# Where the etch rate of Si(100) in KOH peaks: a free-water model

Potassium hydroxide supplies the hydroxide that etches silicon, and its ions bind water that the etch reaction also needs. The seven problems below turn this competition into a formula for the concentration of maximum etch rate, and then apply it to Si(100) at 80 °C.

**Conventions.** The concentration $c$ is the amount of KOH per volume of solution. Square brackets denote amounts per volume of solution, and $[\mathrm{H_2O}]$ counts free water, that is, water not bound to ions. The etch rate $R$ is the depth removed per time, normal to the (100) surface. Logarithms are natural.

**Premises.** The rate law is

$$R = k\,[\mathrm{H_2O}]^p\,[\mathrm{OH^-}]^q ,\qquad p>0,\quad q>0 .$$

The rate constant $k$ depends on temperature but not on $c$. The solution at the surface has the composition of the bath, and this composition stays fixed during the etch. KOH dissociates completely, and each mole of it binds $s>0$ moles of water, with $s$ independent of $c$.

## Problem 1: Count the reactants

A solution contains a total amount $W$ of water per volume, free and bound together. Take $W$ as independent of $c$ for now. Express both concentrations in the rate law through $c$, and find the range of $c$ in which the model has a meaning.

### Solution

Each formula unit of KOH releases one hydroxide ion. Binding water to this ion does not change the number of ions, so

$$[\mathrm{OH^-}] = c .$$

The ions from an amount $c$ of KOH bind an amount $sc$ of water. What remains free is

$$[\mathrm{H_2O}] = W - sc .$$

A concentration cannot be negative, which limits the model to

$$0 \le c \le \frac{W}{s} .$$

At the upper limit all the water is bound. The rate as a function of concentration is therefore

$$R(c) = k\,(W-sc)^p\,c^q .$$

The factor $c^q$ grows with $c$, while the factor $(W-sc)^p$ falls.

## Problem 2: Show that a peak must exist

Introduce the bound fraction of the water, $x = sc/W$. Separate the rate into a constant and a function of $x$, and show that the rate has a maximum strictly between the two ends of the range.

### Solution

With $c = xW/s$ the free water is $W(1-x)$. Insertion gives

$$R = k\,\frac{W^{p+q}}{s^q}\;f(x),\qquad f(x) = x^q(1-x)^p,\qquad 0\le x\le 1 .$$

The prefactor does not contain $x$, so the shape of the curve is set by $p$ and $q$ alone.

At $x=0$ there is no hydroxide and $f=0$. At $x=1$ there is no free water and again $f=0$. Between these points both factors are positive, so $f>0$. A continuous function on a closed interval attains its maximum. Here the maximum cannot lie at an end, because $f$ is zero there and positive inside. It therefore lies at some $x$ with $0<x<1$.

## Problem 3: Find the concentration at the peak

Locate the maximum of $R(c)$ and show that there is a single one. How is the water divided between free and bound at this point?

### Solution

The logarithm increases with its argument, so $\ln R$ and $R$ peak at the same concentration. Inside the range,

$$\ln R = \ln k + p\ln(W-sc) + q\ln c .$$

Its derivative is

$$\frac{d\ln R}{dc} = \frac{q}{c} - \frac{ps}{W-sc} = \frac{qW-(p+q)sc}{c\,(W-sc)} .$$

The denominator is positive for $0<c<W/s$. The numerator is a straight line that falls with $c$ and crosses zero once. The rate thus rises up to the crossing and falls beyond it. The crossing is the single maximum:

$$\boxed{\,c^* = \frac{qW}{s\,(p+q)}\,}$$

The bound water at the peak is

$$sc^* = \frac{q}{p+q}\,W ,$$

and the free water is

$$W-sc^* = \frac{p}{p+q}\,W .$$

Free and bound water stand in the ratio $p:q$. A high order in water moves the peak to dilute solutions, because a small loss of free water then costs much rate.

Multiplying the derivative by $c$ gives the local sensitivity of the rate to concentration:

$$\varepsilon(c) = \frac{d\ln R}{d\ln c} = q-\frac{p\,x}{1-x},\qquad x=\frac{sc}{W} .$$

For a small relative change of $c$, the relative change of $R$ is $\varepsilon$ times as large. In the dilute limit $\varepsilon\to q$, since free water is then hardly reduced. At the peak the gain from hydroxide and the loss from free water cancel, and $\varepsilon=0$.

## Problem 4: Remove the unknown rate constant

Find the peak rate $R^*=R(c^*)$. Then write $R/R^*$ as a function of $u=c/c^*$. What does a change of temperature do to this curve if $W$, $s$, $p$ and $q$ are held fixed?

### Solution

Insert the free water and the hydroxide concentration at the peak into the rate law:

$$R^* = k\left(\frac{pW}{p+q}\right)^p\left(\frac{qW}{s(p+q)}\right)^q
= k\,\frac{p^p\,q^q}{s^q}\left(\frac{W}{p+q}\right)^{p+q} .$$

At a general concentration $c=uc^*$ the free water is

$$W-suc^* = W\,\frac{p+q-qu}{p+q} .$$

Dividing this by the free water at the peak leaves $(p+q-qu)/p$. The hydroxide ratio is $u$. Hence

$$r(u)\equiv\frac{R}{R^*} = u^q\left(\frac{p+q-qu}{p}\right)^p,\qquad 0\le u\le\frac{p+q}{q} .$$

At $u=1$ the bracket equals 1 and $r=1$, as the definition requires.

The constant $k$ has cancelled. If temperature acts through $k$ alone, heating multiplies the rate at every concentration by the same factor. It changes $R^*$ but neither $c^*$ nor $r(u)$. A single rate measured at a known concentration then fixes the rates at all other concentrations of the model.

## Problem 5: How flat is the peak?

A bath is set to $c^*$ but drifts to $c^*(1+\delta)$. Expand $\ln r$ to third order in $\delta$. On which side of the peak is the loss smaller if $p>q$?

### Solution

From Problem 4,

$$\ln r = q\ln u + p\ln\frac{p+q-qu}{p} .$$

The first three derivatives are

$$\frac{d\ln r}{du} = \frac{q}{u}-\frac{pq}{p+q-qu},$$

$$\frac{d^2\ln r}{du^2} = -\frac{q}{u^2}-\frac{pq^2}{(p+q-qu)^2},$$

$$\frac{d^3\ln r}{du^3} = \frac{2q}{u^3}-\frac{2pq^3}{(p+q-qu)^3} .$$

At $u=1$ the expression $p+q-qu$ equals $p$. The first derivative vanishes there, and the others become

$$-\frac{q(p+q)}{p}\qquad\text{and}\qquad 2q\left(1-\frac{q^2}{p^2}\right).$$

The Taylor series is therefore

$$\ln r = -\frac{q(p+q)}{2p}\,\delta^2+\frac q3\left(1-\frac{q^2}{p^2}\right)\delta^3+O(\delta^4) .$$

There is no linear term, so a small drift costs rate in second order. To leading order the relative loss is

$$1-r\approx\frac{q(p+q)}{2p}\,\delta^2 .$$

For $p>q$ the cubic coefficient is positive. It raises the rate for $\delta>0$ and lowers it for $\delta<0$. For equal and sufficiently small drifts, the concentrated side thus loses less than the dilute side.

## Problem 6: Let KOH take up volume

Until now $W$ was constant. Suppose instead that each mole of KOH occupies a fixed volume $v$ in the solution, and that the remaining volume is filled with water at the density of pure water. Let $W$ now denote the water concentration at $c=0$. Where does the peak move? Also find the mass fraction of KOH at a given $c$.

### Solution

In a unit volume of solution, KOH takes up the volume $vc$ and water fills $1-vc$. The total water concentration is $W(1-vc)$. Subtracting the bound water gives

$$[\mathrm{H_2O}] = W(1-vc)-sc = W-(s+vW)\,c .$$

This is the expression of Problem 1 with $s$ replaced by

$$s_\mathrm{eff}=s+vW .$$

The product $vW$ is a pure number: the moles of water displaced by one mole of KOH. Binding and displacement both remove free water in proportion to $c$, so the earlier derivation holds without further change:

$$c^*_v = \frac{qW}{(p+q)(s+vW)} .$$

For $v>0$ the peak lies at a lower concentration than for $v=0$, by the factor $s/(s+vW)$. The reduced curve $r(u)$ stays the same if $u$ is formed with the new peak concentration.

The formula also shows what a peak position can reveal. Solving for the removal of free water gives

$$s+vW=\frac{qW}{(p+q)\,c^*_v} .$$

With known $W$, $p$ and $q$, the peak position fixes the sum of binding and displacement. To obtain $s$ itself, $v$ must be known separately.

For the mass fraction, let $\rho$ be the density of pure water and $M$ the molar mass of KOH. A unit volume of solution contains the mass $Mc$ of KOH and the mass $\rho(1-vc)$ of water, so

$$w=\frac{Mc}{Mc+\rho(1-vc)} .$$

Setting $v=0$ recovers the case of constant $W$.

## Problem 7: Apply the model to Si(100) at 80 °C

For Si(100) in KOH at 80 °C take $p=4$ and $q=1/4$. The model uses an assumed water density of 0.97 g/cm³ and an assumed binding number $s=$ 1. The molecular masses are 18.015 amu for water and 56.105 amu for KOH.

1. Find $c^*$ and the mass fraction of KOH at the peak, with $W$ constant.
2. Find the range of concentration in which the rate is at least 0.9 of its peak value.
3. Compare baths of 1, 2, 4 and 8 mol/L for an etch depth of 400 µm. Assume a peak rate of 20 nm/s.
4. Repeat part 1 for an assumed KOH volume $v=$ 10 cm³/mol.

### Solution

**Part 1: the peak.** The exponents give

$$\frac{q}{p+q}=\frac{1/4}{17/4}=\frac1{17},\qquad\text{so}\qquad c^*=\frac{W}{17\,s} .$$

The water concentration is the density divided by the molar mass, which gives $W=$ 53.8 mol/L. The peak lies at

$c^*=$ 3.17 mol/L.

One part in 17 of the water is bound at this point, and the free water concentration is 50.7 mol/L. With $v=0$ the mass fraction of KOH is 15.5 percent.

The result scales as $1/s$: doubling the assumed binding number would halve the peak concentration.

**Part 2: the window.** The reduced curve of Problem 4 becomes

$$r(u)=u^{1/4}\left(\frac{17-u}{16}\right)^4 .$$

Solving $r(u)=$ 0.9 numerically on each side of the peak gives $u=$ 0.345 and $u=$ 2.14. The rate stays at or above the chosen level from 1.09 to 6.78 mol/L. The upper limit lies farther from the peak than the lower one.

Solving $r(u)=$ 0.9 means finding where the reduced curve crosses the chosen level, and the figure shows this against $c=uc^*$ for $p=4$, $q=1/4$, $s=$ 1 and constant $W$. The two crossings bound the window around $c^*$. The curve rises steeply on the dilute side and falls more gently beyond the peak.

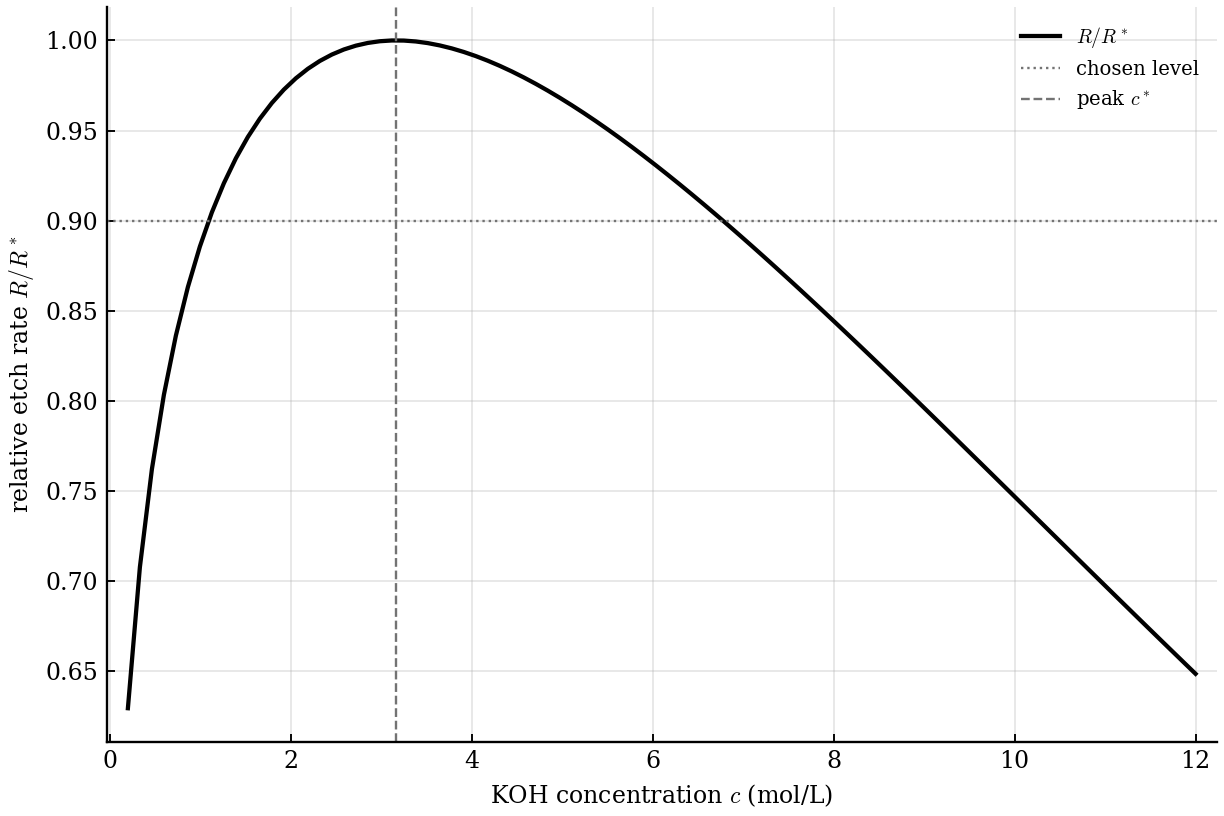

A smaller drift shows the same asymmetry. If the concentration is 20 percent above $c^*$, the rate loss is 0.472 percent. If it is the same amount below, the loss is 0.608 percent. The quadratic estimate of Problem 5 gives 0.531 percent for both sides.

**Part 3: four baths.** For each bath, $u=c/c^*$ gives $r$. The rate is $r$ times the assumed peak rate, and the etch time is the depth divided by this rate.

| KOH (mol/L) | Free water (mol/L) | $R/R^*$ | Rate (nm/s) | Time (h) |
|---|---|---|---|---|
| 1 | 52.8 | 0.886 | 17.7 | 6.27 |
| 2 | 51.8 | 0.976 | 19.5 | 5.69 |
| 4 | 49.8 | 0.992 | 19.8 | 5.60 |
| 8 | 45.8 | 0.844 | 16.9 | 6.58 |

At the peak itself the time would be 5.56 h.

The sensitivity $\varepsilon$ of Problem 3 tells how each bath responds to a correction. It is 0.174 in the most dilute bath of the table and −0.448 in the most concentrated one. Adding KOH speeds up the first bath and slows down the second.

**Part 4: displaced water.** Each mole of KOH now displaces $vW=$ 0.538 moles of water in addition to the water it binds. The effective removal is $s_\mathrm{eff}=$ 1.54, and the peak moves to

$c^*_v=W/(17\,s_\mathrm{eff})=$ 2.06 mol/L.

The corresponding mass fraction is 10.8 percent. Both peak positions belong to the model with its assumed density, binding number and KOH volume. The difference between them shows that displacement has to be counted along with binding when a peak concentration is converted into a binding number.